# A wrong anti-Stokes replica from the displacement operator, and its repair

## Model and conventions

My first calculation of the anti-Stokes LO replica of a bound exciton, recorded below, is **wrong**. It uses a Fock matrix element outside its range of indices.

I take dispersionless LO phonons of energy $\hbar\omega$, coupled linearly to one nondegenerate bound-exciton level, so that a single combination of modes is displaced. With $[a,a^\dagger]=1$, $N=a^\dagger a$ and

$$D(\alpha)=\exp(\alpha a^\dagger-\alpha^*a),\qquad S=|\alpha|^2,$$

the Hamiltonian is $\hbar\omega N$ without the exciton and $E_0+\hbar\omega\,DND^\dagger$ with it. Here $S$ is the Huang–Rhys factor.

I assume a transition dipole independent of the lattice coordinates and a lattice in thermal equilibrium before emission. The initial state $D(\alpha)|n\rangle$ then has probability $\rho_n=(1-q)q^n$, with $q=e^{-\hbar\omega/k_BT}$ and mean occupation $\bar n=q/(1-q)$. Emission into $|m\rangle$ gives a photon of energy $E_0-p\hbar\omega$, where $p=m-n$. With photon-energy prefactors divided out, line $p$ has the weight

$$W_p=\sum_{n\ge\max(0,-p)}\rho_n\,|\langle n+p|D(\alpha)|n\rangle|^2. \tag{1}$$

Stokes replicas have $p>0$ and anti-Stokes replicas $p<0$. For integers $n\ge0$ and $k\ge-n$ I define

$$L_n^{(k)}(x)=\sum_{i=0}^{n}\binom{n+k}{n-i}\frac{(-x)^i}{i!},$$

where a binomial coefficient vanishes if its lower entry exceeds its upper one.

## The wrong attempt

I start from the result for $m\ge n$, derived below:

$$\langle m|D(\alpha)|n\rangle=\sqrt{\frac{n!}{m!}}\;\alpha^{m-n}e^{-S/2}L_n^{(m-n)}(S). \tag{2}$$

An anti-Stokes line needs $m<n$. I read $m-n$ as the number of phonons exchanged, write $|m-n|$ for it, and leave both $\alpha$ and the other indices in place. A tilde marks the wrong quantities:

$$\tilde D_{mn}=\sqrt{\frac{n!}{m!}}\;\alpha^{|m-n|}e^{-S/2}L_n^{(|m-n|)}(S)\qquad\text{(wrong for }m<n\text{)}. \tag{3}$$

Setting $m=n-1$ and inserting this in (1) gives

$$\tilde W_{-1}=(1-q)\,Se^{-S}\sum_{n\ge1}n\,q^n\left[L_n^{(1)}(S)\right]^2\qquad\text{(wrong)}. \tag{4}$$

As $q\to0$, the leading term has $n=1$, with $L_1^{(1)}(S)=2-S$, while $W_1\to Se^{-S}$. My wrong answer for the ratio of the first replicas is therefore

$$\frac{\tilde W_{-1}}{W_1}=(2-S)^2\,q+O(q^2)\qquad\text{(wrong)}. \tag{5}$$

## The symptom

Ratio (5) depends on the coupling, which symmetry forbids. The parity operator $\Pi=(-1)^N$ obeys $\Pi D\Pi=D^\dagger$, so $|\langle m|D|n\rangle|=|\langle n|D|m\rangle|$. Together with $\rho_{n+k}=q^k\rho_n$, equation (1) then requires detailed balance:

$$W_{-k}=q^kW_k. \tag{6}$$

Probability is not conserved either. For the initial level $n=1$ and $m\ge1$, equation (2) gives the probabilities $e^{-S}S^{m-1}(m-S)^2/m!$. The variance of a Poisson distribution is $S$, so they add up to $1-Se^{-S}$. Adding the $m=0$ term from (3) gives

$$\sum_{m\ge0}|\tilde D_{m1}|^2=1+Se^{-S}(1-S)(3-S), \tag{7}$$

whereas unitarity demands 1 for every $S$.

Checking the line $p=0$ or the Stokes replicas could not have exposed the slip, because their elements all have $m\ge n$.

## The faulty line

The fault is line (3). For $m<n$ the surplus operators are annihilators, and each carries $-\alpha^*$. Since $D^\dagger(\alpha)=D(-\alpha)$,

$$\langle m|D(\alpha)|n\rangle=\langle n|D(-\alpha)|m\rangle^*,$$

and (2) applies to the right-hand side. I therefore had to swap $m$ and $n$ throughout and replace $\alpha$ by $-\alpha^*$. In (3) I did neither.

## The mended derivation

Because $[a,a^\dagger]$ is a number, the Baker–Campbell–Hausdorff formula gives $D=e^{-S/2}e^{\alpha a^\dagger}e^{-\alpha^*a}$. I insert number states $|j\rangle$ between the exponentials and use $a^{n-j}|n\rangle=\sqrt{n!/j!}\,|j\rangle$:

$$\langle m|D|n\rangle=e^{-S/2}\sqrt{m!\,n!}\sum_{j=0}^{\min(m,n)}\frac{\alpha^{m-j}(-\alpha^*)^{n-j}}{j!\,(m-j)!\,(n-j)!}.$$

For $m\ge n$, the substitution $i=n-j$ leaves $\alpha^{m-n}$ outside the sum and yields (2). For $m<n$ the sum ends at $j=m$, and $i=m-j$ yields

$$\boxed{\langle m|D(\alpha)|n\rangle=\sqrt{\frac{m!}{n!}}\,(-\alpha^*)^{n-m}e^{-S/2}L_m^{(n-m)}(S)}\qquad(m<n). \tag{8}$$

Now $\langle0|D|1\rangle=-\alpha^*e^{-S/2}$, which restores the sum in (7) to 1. The moduli in (2) and (8) agree under exchange of the states, which restores (6).

The definition of the polynomials also gives, for $0\le k\le n$,

$$L_n^{(-k)}(x)=(-x)^k\,\frac{(n-k)!}{n!}\,L_{n-k}^{(k)}(x).$$

For $\alpha\ne0$, equation (2) with the *signed* difference $m-n$ thus turns into (8). The negative upper index performs both changes, and my absolute value removed them.

Swapping the indices while keeping $\alpha$ would repair the weights but, for $\operatorname{Re}\alpha\ne0$, leave the matrix nonunitary. The element $\langle0|D|1\rangle$ would be $\alpha e^{-S/2}$, and columns 0 and 1 would have the scalar product $2e^{-S}\operatorname{Re}\alpha$ in place of zero.

The thermal average needs the diagonal elements. With the generating function $\sum_nq^nL_n^{(0)}(S)=(1-q)^{-1}e^{-Sq/(1-q)}$,

$$\boxed{\langle D(\alpha)\rangle=\sum_n\rho_n\langle n|D|n\rangle=e^{-|\alpha|^2(\bar n+1/2)}}. \tag{9}$$

This average determines every replica. From (1),

$$\sum_pW_pe^{ip\theta}=\langle D^\dagger e^{i\theta N}De^{-i\theta N}\rangle=\langle D(-\alpha)D(\alpha e^{i\theta})\rangle.$$

The operator product equals $e^{iS\sin\theta}D(\alpha e^{i\theta}-\alpha)$, so (9) gives

$$\sum_pW_pe^{ip\theta}=e^{-S(2\bar n+1)}\exp\left[S(\bar n+1)e^{i\theta}+S\bar n\,e^{-i\theta}\right].$$

The generating function of the modified Bessel functions then yields

$$W_p=e^{-S(2\bar n+1)}\,q^{-p/2}\,I_{|p|}\!\left(2S\sqrt{\bar n(\bar n+1)}\right). \tag{10}$$

The prefactor is the Debye–Waller factor for intensities, $|\langle D\rangle|^2$, the square of the amplitude factor (9). The line $p=0$ carries the further factor $I_0$, which counts terms with equal numbers of phonons emitted and absorbed. At $T=0$ its weight is $e^{-S}$.

## Size of the error for a model of CdS

I use the compiled dielectric constants of CdS at 300 K, $\varepsilon_s=$ 8.42 and $\varepsilon_\infty=$ 5.3 (Rakita 2019), and treat them as isotropic and independent of temperature. I assume $\hbar\omega=$ 40 meV and rigid Gaussian carrier densities proportional to $e^{-r^2/b^2}$, with assumed radii $b_e=$ 3 nm for the electron and $b_h=$ 1 nm for the hole. The exciton is taken to stay bound at each temperature. The results belong to this model.

For Fröhlich coupling to a dielectric continuum, the relaxation energy is an integral over the phonon wave number $Q$:

$$S\hbar\omega=\frac{e^2}{4\pi^2\varepsilon_0}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\int_0^\infty\left(e^{-Q^2b_h^2/4}-e^{-Q^2b_e^2/4}\right)^2dQ.$$

The integral equals

$$\sqrt{\frac\pi2}\left(\frac1{b_e}+\frac1{b_h}-\frac{2\sqrt2}{\sqrt{b_e^2+b_h^2}}\right),$$

which gives $S=$ 0.441. The total probability (7) comes out as 1.41 instead of 1.

The table compares (10) with the wrong series (4), summed through $n=20$. Its last column is the temperature that detailed balance would assign to the wrong spectrum, $T_{\rm app}=\hbar\omega/[k_B\ln(W_1/\tilde W_{-1})]$.

| $T$ (K) | Debye–Waller factor | $W_1$ | $W_{-1}$, correct | $\tilde W_{-1}$, wrong | $\tilde W_{-1}/W_{-1}$ | $T_{\rm app}$ (K) |
|---|---|---|---|---|---|---|
| 40 | 0.644 | 0.284 | 2.59 × 10⁻⁶ | 6.29 × 10⁻⁶ | 2.43 | 43.3 |
| 80 | 0.642 | 0.284 | 8.57 × 10⁻⁴ | 0.00209 | 2.44 | 94.5 |
| 120 | 0.632 | 0.285 | 0.00595 | 0.0149 | 2.50 | 157 |

At all three temperatures the slip more than doubles the first anti-Stokes replica. The spectrum computed for 80 K appears too hot by 15 K.

As $T\to0$, the leading contribution to replica $-k$ comes from $n=k$, $m=0$. Dividing the squared modulus of (3) by that of (8) gives

$$\frac{\tilde W_{-k}}{W_{-k}}\to\left[k!\,L_k^{(k)}(S)\right]^2.$$

In this limit the slip inflates the model's first anti-Stokes replica by $(2-S)^2=$ 2.43 and its second by $(2-S)^2(6-S)^2=$ 75.1.

The plot below shows $\tilde W_{-1}/(qW_1)$, which equals $\tilde W_{-1}/W_{-1}$, against $S$ in the limit $T\to0$ and at 120 K with $\hbar\omega=$ 40 meV; detailed balance requires the value 1 at every coupling. The error depends little on temperature over this range but strongly on $S$. As $T\to0$, the slip inflates the replica for $S<1$, where the CdS model lies with $S=$ 0.441, gives the right weight by accident at $S=1$ and removes the leading term altogether at $S=2$.

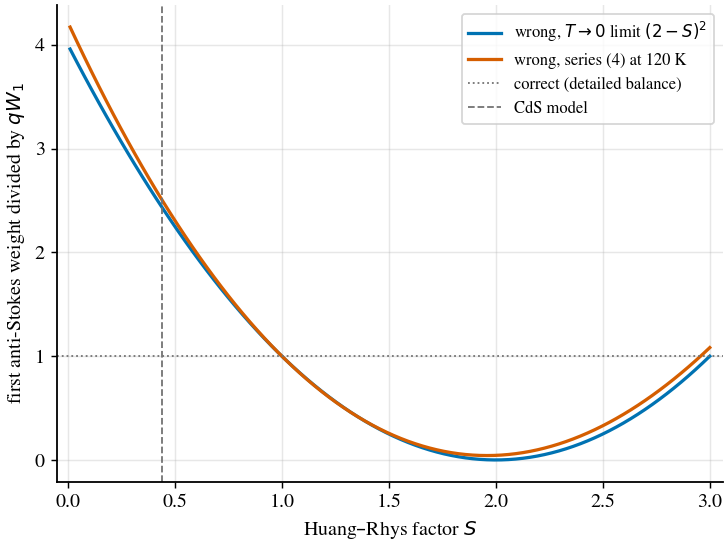

